\section{Fumi's theorem and a one-orbital impurity}

Fumi's theorem expresses the energy of an impurity in a Fermi gas through the phase shifts of the electrons that scatter from it. We derive it by counting levels. We then build an impurity from a single orbital, find its energy in closed form without using phase shifts, and compare the two results.

\subsection{The general statement}

Consider noninteracting electrons at zero temperature in an isotropic parabolic band, $E=\hbar^2k^2/2m$, with energies measured from the band edge. Each orbital state occurs in $g$ flavours: $g=2$ for spin alone, and $g=2N_v$ if there are $N_v$ equivalent valleys. The density is $n=gk_F^3/6\pi^2$ and the chemical potential is $\mu=E_F$. A static, spherically symmetric potential $V$, of finite range or exponentially decaying, acts on each flavour separately and in the same way. It sits at the centre of a hard sphere of radius $R$, and we let $R\to\infty$ at the end.

Let $\mathcal N(E)$ be the number of single-particle levels $E_i$ of one flavour below $E$. The grand potential is
\begin{equation}
\Omega=g\sum_{E_i<\mu}(E_i-\mu)=-g\int_{-\infty}^{\mu}\mathcal N(E)\,dE ,
\label{eq:count}
\end{equation}
because each occupied level contributes to the integral over the interval from $E_i$ to $\mu$. The change $\Delta\Omega$ caused by the impurity therefore follows from the change $\Delta\mathcal N$.

At negative energy, a bound level $E_b$ of angular momentum $l_b$ adds $2l_b+1$ to $\Delta\mathcal N$ between $E_b$ and zero. At positive energy the radial function far from the impurity is proportional to $\sin(kr-l\pi/2+\delta_l)$, which defines the phase shift $\delta_l$. For fixed $l$ and large $R$ the wall requires
\begin{equation}
kR+\delta_l(E)=\left(j+\tfrac12 l\right)\pi
\end{equation}
with integer $j$. We fix the multiple of $\pi$ in $\delta_l$ by taking it continuous in $E$ with $\delta_l(\infty)=0$, so that $j$ labels the same level with and without the potential. Each level then moves down by $\delta_l/\pi$ level spacings, and $\Delta\mathcal N$, averaged over many spacings, equals $\sum_l(2l+1)\delta_l/\pi$. Inserting both energy ranges in Eq.~\eqref{eq:count} gives Fumi's theorem,
\begin{equation}
\Delta E=\Delta\Omega=g\sum_b(2l_b+1)E_b-\frac{g}{\pi}\sum_l(2l+1)\int_0^{E_F}\delta_l(E)\,dE .
\label{eq:fumi}
\end{equation}

Here $\Delta E$ is the change of the ground-state energy at fixed particle number $N$. To see that it equals $\Delta\Omega$ at fixed $\mu$, fill the perturbed levels up to the unperturbed $\mu$, and then add or remove electrons to restore $N$. The resulting energy is $\Omega+\mu N+\sum|E_i-\mu|$, where the sum runs over the levels filled or emptied in the second step. In each channel their number stays bounded, while their distance from $\mu$ is at most of the order of the level spacing, which falls as $1/R$. The sum thus vanishes as $R\to\infty$.

Two limits follow. For a local potential $V(r)$ the first Born approximation is $\delta_l=-(2mk/\hbar^2)\int_0^\infty V j_l^2(kr)\,r^2dr$, with $j_l$ the spherical Bessel functions. The identity $\sum_l(2l+1)j_l^2=1$ gives $\sum_l(2l+1)\delta_l=-mk\tilde V(0)/2\pi\hbar^2$, where $\tilde V(q)=\int V e^{-i\mathbf q\cdot\mathbf r}d^3r$. Since $\int_0^{E_F}k\,dE=\hbar^2k_F^3/3m$, the first-order energy is
\begin{equation}
\Delta E^{(1)}=n\,\tilde V(q=0).
\label{eq:born}
\end{equation}
For the low-density limit, suppose that there is no bound state or resonance at zero energy. By Levinson's theorem $\delta_l(0^+)=\pi\nu_l$, where $\nu_l$ counts the bound levels of channel $l$. The threshold laws are $\delta_0=\pi\nu_0-ka+O(k^3)$, which defines the scattering length $a$, and $\delta_l=\pi\nu_l+O(k^{2l+1})$ for $l\ge1$. Hence
\begin{equation}
\Delta E=g\sum_b(2l_b+1)(E_b-E_F)+\frac{2\pi\hbar^2an}{m}+O(k_F^5).
\label{eq:low}
\end{equation}
Each bound electron is taken from the Fermi level. Without bound states the leading term is $2\pi\hbar^2an/m$.

\subsection{An impurity made of one orbital}

The smallest nonzero perturbation has rank one: it shifts the energy of a single normalised orbital $\phi$ and annihilates every state orthogonal to it. With $H_0$ the kinetic energy, we take
\begin{equation}
H=H_0+u\,|\phi\rangle\langle\phi|,\qquad
\phi(r)=\frac{e^{-r/b}}{r\sqrt{2\pi b}} .
\label{eq:model}
\end{equation}
This potential has range $b$ and no Coulomb tail, and it represents a neutral impurity. Since $\phi$ is spherically symmetric, all channels with $l\ge1$ are unperturbed. The potential is nonlocal, but the derivation of Eq.~\eqref{eq:fumi} rested on the asymptotic form of the radial functions and did not use locality. We treat attraction and define
\begin{equation}
E_0=\frac{\hbar^2}{2mb^2},\qquad u=-s^2E_0,\qquad x=kb,\qquad X=k_Fb ,
\end{equation}
with $s>0$. The model has two dimensionless parameters, the strength $s$ and the filling $X$.

In the variable $t=r/b$ the normalised radial function of $\phi$ is $\sqrt2\,e^{-t}$, and the free $l=0$ waves, normalised to $\delta(x-x')$, are $\sqrt{2/\pi}\,\sin xt$. Their squared overlap is
\begin{equation}
w(x)=\frac4\pi\,\frac{x^2}{(1+x^2)^2},\qquad \int_0^\infty w\,dx=1 .
\end{equation}
The free Green function of the orbital, $G(z)=\langle\phi|(z-H_0)^{-1}|\phi\rangle$, at $z=-E_0y^2$ with $y>0$ is then
\begin{equation}
G=-\frac1{E_0}\int_0^\infty\frac{w(x)\,dx}{x^2+y^2}=-\frac{1}{E_0(1+y)^2}.
\end{equation}
Its continuation to $z=E_0x^2+i0$ is obtained by setting $y=-ix$. For a potential of rank one the Dyson equation is algebraic, with the solution
\begin{equation}
\langle\phi|(z-H)^{-1}|\phi\rangle=\frac GD,\qquad
D=1-uG=\frac{(1-s+y)(1+s+y)}{(1+y)^2}.
\label{eq:D}
\end{equation}
A bound state is a zero of $D$ at positive $y$. There is none for $s\le1$, and there is one, at $y=s-1$, for $s>1$. Its energy and, by the Hellmann--Feynman theorem, its weight on the orbital are
\begin{equation}
E_b=-E_0(s-1)^2,\qquad Z=\frac{dE_b}{du}=\frac{s-1}{s}.
\label{eq:bound}
\end{equation}

\subsection{The energy without phase shifts}

Differentiate the sum in Eq.~\eqref{eq:count} with respect to $u$ at fixed $\mu$. A level that crosses $\mu$ enters with $E_i-\mu=0$ and causes no jump, so the Hellmann--Feynman theorem gives $d\Omega/du=gp$, where $p$ is the occupation of the orbital per flavour. Because $\mathrm{Im}(G/D)=\mathrm{Im}\,G/|D|^2$, the impurity changes the continuum weight from $w$ to $w/|D|^2$. With $\theta$ the unit step,
\begin{equation}
p=Z\,\theta(s-1)+\int_0^X\frac{w}{|D|^2}\,dx ,
\end{equation}
and Eq.~\eqref{eq:D} gives the partial fractions
\begin{equation}
\frac{w}{|D|^2}=\frac1{\pi s}\left[\frac{(1+s)^2}{x^2+(1+s)^2}-\frac{(1-s)^2}{x^2+(1-s)^2}\right].
\end{equation}
For real $c$ we have $\int_0^X c^2dx/(x^2+c^2)=\pi|c|/2-c\arctan(c/X)$, with the arctangent on its principal branch here and below. The terms $\pi|c|/2$ contribute $(1+s-|1-s|)/2s$ to $p$. This is $1$ for $s<1$ and $1/s$ for $s>1$, and in the second case adding $Z$ restores the value $1$. One formula therefore holds on both sides of the binding threshold:
\begin{equation}
p=1-\frac1{\pi s}\left[(1+s)\arctan\frac{1+s}{X}-(1-s)\arctan\frac{1-s}{X}\right].
\end{equation}
Introduce
\begin{equation}
f(c)=(X^2+c^2)\arctan\frac cX,\qquad f'(c)=2c\arctan\frac cX+X .
\end{equation}
Integrating $gp$ over the coupling from zero, with $du=-2E_0s\,ds$, yields the energy of the impurity:
\begin{equation}
\Delta\Omega=gE_0\left\{-s^2+\frac{f(1+s)+f(1-s)-2f(1)}{\pi}\right\}.
\label{eq:direct}
\end{equation}

\subsection{Comparison with the theorem}

The Lippmann--Schwinger equation for Eq.~\eqref{eq:model} is solved by the transition operator $T=u|\phi\rangle\langle\phi|/D$. Let $\rho=-\mathrm{Im}\,G/\pi$ be the free weight of the orbital per unit energy. Then $\mathrm{Im}\,D=\pi u\rho$, and
\begin{equation}
e^{2i\delta_0}=1-\frac{2\pi i\,u\rho}{D}=\frac{D^*}{D}.
\end{equation}
Thus $\delta_0=-\arg D$. Using $\arg(c-ix)=\arctan(c/x)-\pi/2$ for each factor of $D$, we find
\begin{equation}
\delta_0=2\arctan\frac1x-\arctan\frac{1-s}{x}-\arctan\frac{1+s}{x}.
\label{eq:phase}
\end{equation}
This function is continuous for $x>0$ and vanishes at infinity, as the convention of Eq.~\eqref{eq:fumi} requires. As $x\to0$ it tends to $0$ for $s<1$ and to $\pi$ for $s>1$, in agreement with Levinson's theorem. At $s=1$ it tends to $\pi/2$.

With $dE=2E_0x\,dx$, each of the three terms is integrated by
\begin{equation}
\int_0^X2x\arctan\frac cx\,dx=f(c)+cX-\frac\pi2\,c|c| .
\end{equation}
The terms $cX$ cancel, since $(1-s)+(1+s)=2$. The terms in $c|c|$ contribute $gE_0[2-(1-s)|1-s|-(1+s)^2]/2$ to the energy. This is $-gE_0s^2$ for $s<1$ and $gE_0[(s-1)^2-s^2]$ for $s>1$. Altogether,
\begin{equation}
\begin{split}
-\frac g\pi\int_0^{E_F}\delta_0\,dE
={}&gE_0\left\{-s^2+\frac{f(1+s)+f(1-s)-2f(1)}{\pi}\right\}\\
&+gE_0(s-1)^2\,\theta(s-1).
\end{split}
\label{eq:phaseint}
\end{equation}
By Eq.~\eqref{eq:bound} the last term is $-gE_b$ whenever a bound state exists. Adding the bound-state term of Eq.~\eqref{eq:fumi} removes it and leaves Eq.~\eqref{eq:direct}. Fumi's formula therefore reproduces the energy of the model at every strength and every density.

The comparison has three consequences. First, $f$ is analytic on the real axis for $X>0$, so the energy passes smoothly through $s=1$. The bound-state term and the phase integral each have a jump in their second derivative there, and the jumps cancel. Second, the form of the bound-state term is tied to the branch of the phase. If for $s>1$ one uses $\delta_0-\pi$, which vanishes at the band edge, the phase term rises by $gE_F$, and $E_b$ must be replaced by $E_b-E_F$. Third, differentiating Eq.~\eqref{eq:direct} with respect to $\mu=E_0X^2$ gives the number of electrons that the impurity attracts at fixed $\mu$,
\begin{equation}
\Delta N=-\frac{\partial\,\Delta\Omega}{\partial\mu}=\frac g\pi\,\delta_0(E_F),
\end{equation}
which is the Friedel sum rule.

\subsection{Weak coupling and low density}

To first order in $u$, Eq.~\eqref{eq:direct} becomes
\begin{equation}
\Delta E^{(1)}=gu\int_0^Xw\,dx=\frac{2gu}{\pi}\left(\arctan X-\frac{X}{1+X^2}\right).
\label{eq:modelborn}
\end{equation}
This is $n$ times the average over the Fermi sphere of the forward matrix element $u|\int\phi\,e^{-i\mathbf k\cdot\mathbf r}d^3r|^2=8\pi b^3u/(1+x^2)^2$. For a local potential that element equals $\tilde V(0)$ at every $k$. Here it becomes constant for $X\ll1$, and Eq.~\eqref{eq:born} is recovered with $\tilde V(0)=8\pi b^3u$. Since $\Delta E^{(1)}$ is the expectation value of the potential in the unperturbed ground state, the variational principle gives $\Delta E\le\Delta E^{(1)}$.

For $s\ne1$, the phase shift \eqref{eq:phase} can be written as $\pi\theta(s-1)+\arctan[x/(1-s)]+\arctan[x/(1+s)]-2\arctan x$. Expanding the arctangents and integrating term by term gives, for $X<\min(1,|1-s|)$,
\begin{equation}
\Delta E=g(E_b-E_F)\,\theta(s-1)-\frac{2gE_0}{\pi}\sum_{j=0}^\infty\frac{(-1)^jA_{2j+1}X^{2j+3}}{(2j+1)(2j+3)},
\label{eq:series}
\end{equation}
where $A_i=(1-s)^{-i}+(1+s)^{-i}-2$. The slope of the phase at $x=0$ identifies the scattering length,
\begin{equation}
a=-bA_1=\frac{2s^2b}{s^2-1},
\end{equation}
and the $j=0$ term of the series is then $2\pi\hbar^2an/m$, as in Eq.~\eqref{eq:low}. The radius of convergence shrinks to zero as $s\to1$, where $a$ diverges. At $s=1$ the energy is finite nonetheless: since $\delta_0(0^+)=\pi/2$, it tends to $-gE_F/2$ at low density.

\subsection{Numbers for a degenerate semiconductor}

As a model of degenerate n-type Ge with a neutral impurity, take an isotropic band with an assumed mass $m=0.2\,m_e$ and an assumed number $N_v=4$ of valleys that the potential does not mix, so that $g=8$. The assumed range is $b=1$~nm, and the four strengths in Table~\ref{tab:fumi} are also assumed. All results are those of this noninteracting model. At $n=10^{19}$~cm$^{-3}$ we have $k_F=0.420$~nm$^{-1}$, $E_F=33.6$~meV, $E_0=190$~meV and $X=0.420$. The one bound level in the table lies $47.6$~meV below the band edge, within the compiled band gap of Ge, $0.66$~eV at 300~K (Wing 2021).

How do the bound level and the phase shift share the energy as the attraction grows? The plot shows the two terms of Eq.~\eqref{eq:fumi}, the closed form \eqref{eq:direct} and the first-order energy \eqref{eq:modelborn} against $s$ at $n=10^{19}$~cm$^{-3}$, over a range that covers the assumed strengths $0.1$, $0.5$, $1$ and $1.5$. The first-order energy follows $\Delta E$ only at weak coupling; beyond $s=1$ the bound-state term sets in and the phase term flattens, while their sum $\Delta E$ passes smoothly through the threshold.

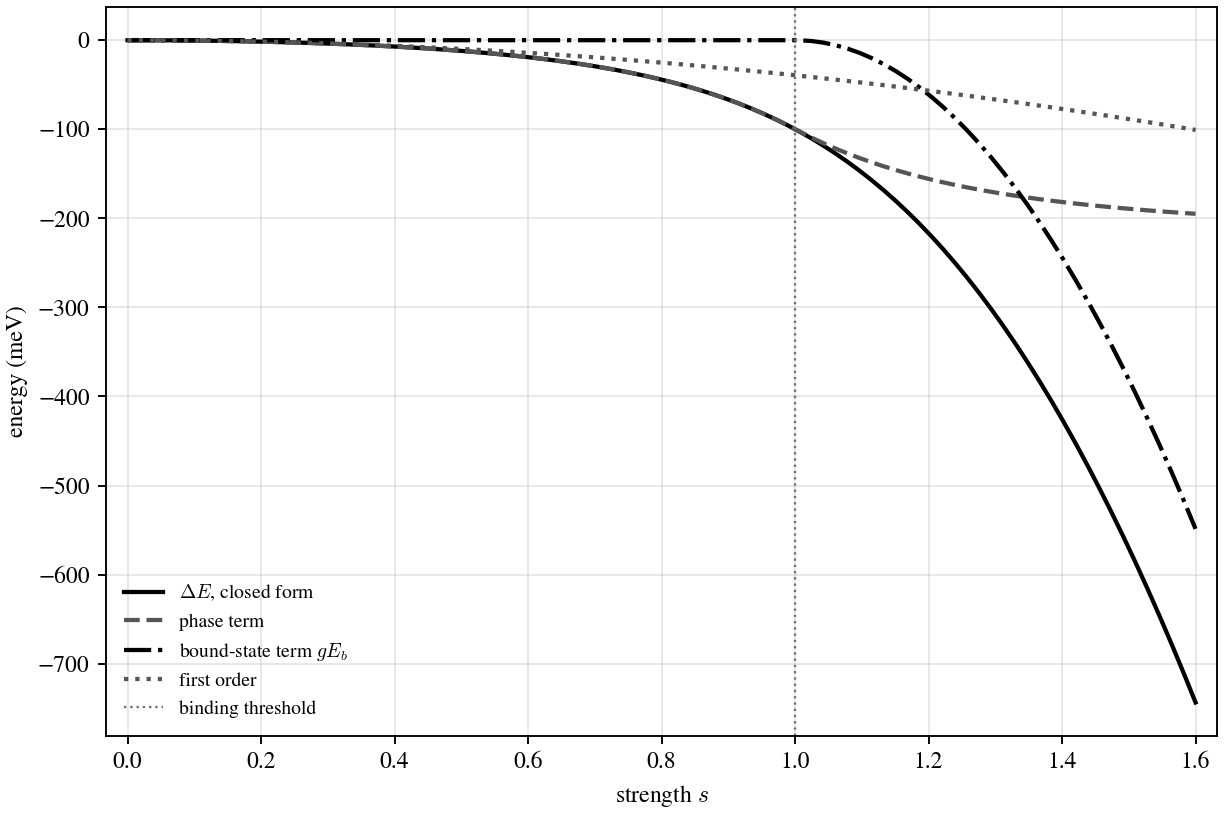

\begin{table}[ht]
\centering
\caption{The one-orbital impurity. Energies are in meV. The phase term is the left side of Eq.~\eqref{eq:phaseint}, integrated numerically. The last line keeps the first two terms of Eq.~\eqref{eq:low}.}
\label{tab:fumi}
\begin{tabular}{lrrrr}
\hline
Strength $s$ & $0.1$ & $0.5$ & $1$ & $1.5$\\
\hline
$u$ & $-1.90$ & $-47.6$ & $-190$ & $-429$\\
$a$ (nm) & $-0.0202$ & $-0.667$ & -- & $3.60$\\
$\delta_0(E_F)$ (rad) & $0.00611$ & $0.176$ & $0.983$ & $1.81$\\
\hline
Bound-state term $gE_b$ & $0$ & $0$ & $0$ & $-381.0$\\
Phase term & $-0.3966$ & $-12.02$ & $-99.90$ & $-189.3$\\
Their sum, Eq.~\eqref{eq:fumi} & $-0.3966$ & $-12.02$ & $-99.90$ & $-570.3$\\
Closed form, Eq.~\eqref{eq:direct} & $-0.3966$ & $-12.02$ & $-99.90$ & $-570.3$\\
\hline
First order, Eq.~\eqref{eq:modelborn} & $-0.3937$ & $-9.841$ & $-39.37$ & $-88.57$\\
Low density & $-0.4836$ & $-15.96$ & -- & $-563.5$\\
\hline
\end{tabular}
\end{table}

The sum in Fumi's formula agrees with the closed form in all four columns. At $s=1.5$ the bound level supplies $67$\% of the energy and the phase term the rest. The first-order energy lies above the closed form in every column; it gives $99.3$\% of the energy at $s=0.1$ and $39.4$\% at $s=1$. The low-density form is Eq.~\eqref{eq:series} truncated after the $j=0$ term. At $s=0.5$ the ratio of $\Delta E$ to $2\pi\hbar^2an/m$ is $0.753$. Lowering the density to $10^{17}$~cm$^{-3}$, where $X=0.0905$, brings the ratio to $0.9848$, and the first two terms of the series \eqref{eq:series} give $1-A_3X^2/5A_1=0.9845$.

A finite matrix shows the same energy at fixed particle number. Keep the lowest $100$ levels with $l=0$ in the sphere, at $x_j=j\,\Delta x$ with $\Delta x=\pi b/R$, and give them the weights $w_j=w(x_j)\,\Delta x$. The Hamiltonian of one flavour is
\begin{equation}
H_{ij}=E_0\left(x_j^2\,\delta_{ij}-s^2\sqrt{w_iw_j}\right),
\end{equation}
where $\delta_{ij}$ is the Kronecker symbol. Put $J$ electrons of each flavour in this channel and choose $k_FR=(J+\tfrac12)\pi$, so that $k_F$ lies midway between the last filled and the first empty free level. The energy change is $g$ times the summed shift of the $J$ lowest eigenvalues. For $s=0.5$ and the density of the table, $J=2$, $4$ and $8$ correspond to $R=18.7$, $33.7$ and $63.6$~nm. Diagonalisation gives $-11.44$, $-11.76$ and $-11.89$~meV. These differ from Fumi's value, $-12.02$~meV, by $4.9$\%, $2.2$\% and $1.1$\%, the difference decreasing with each increase of the radius.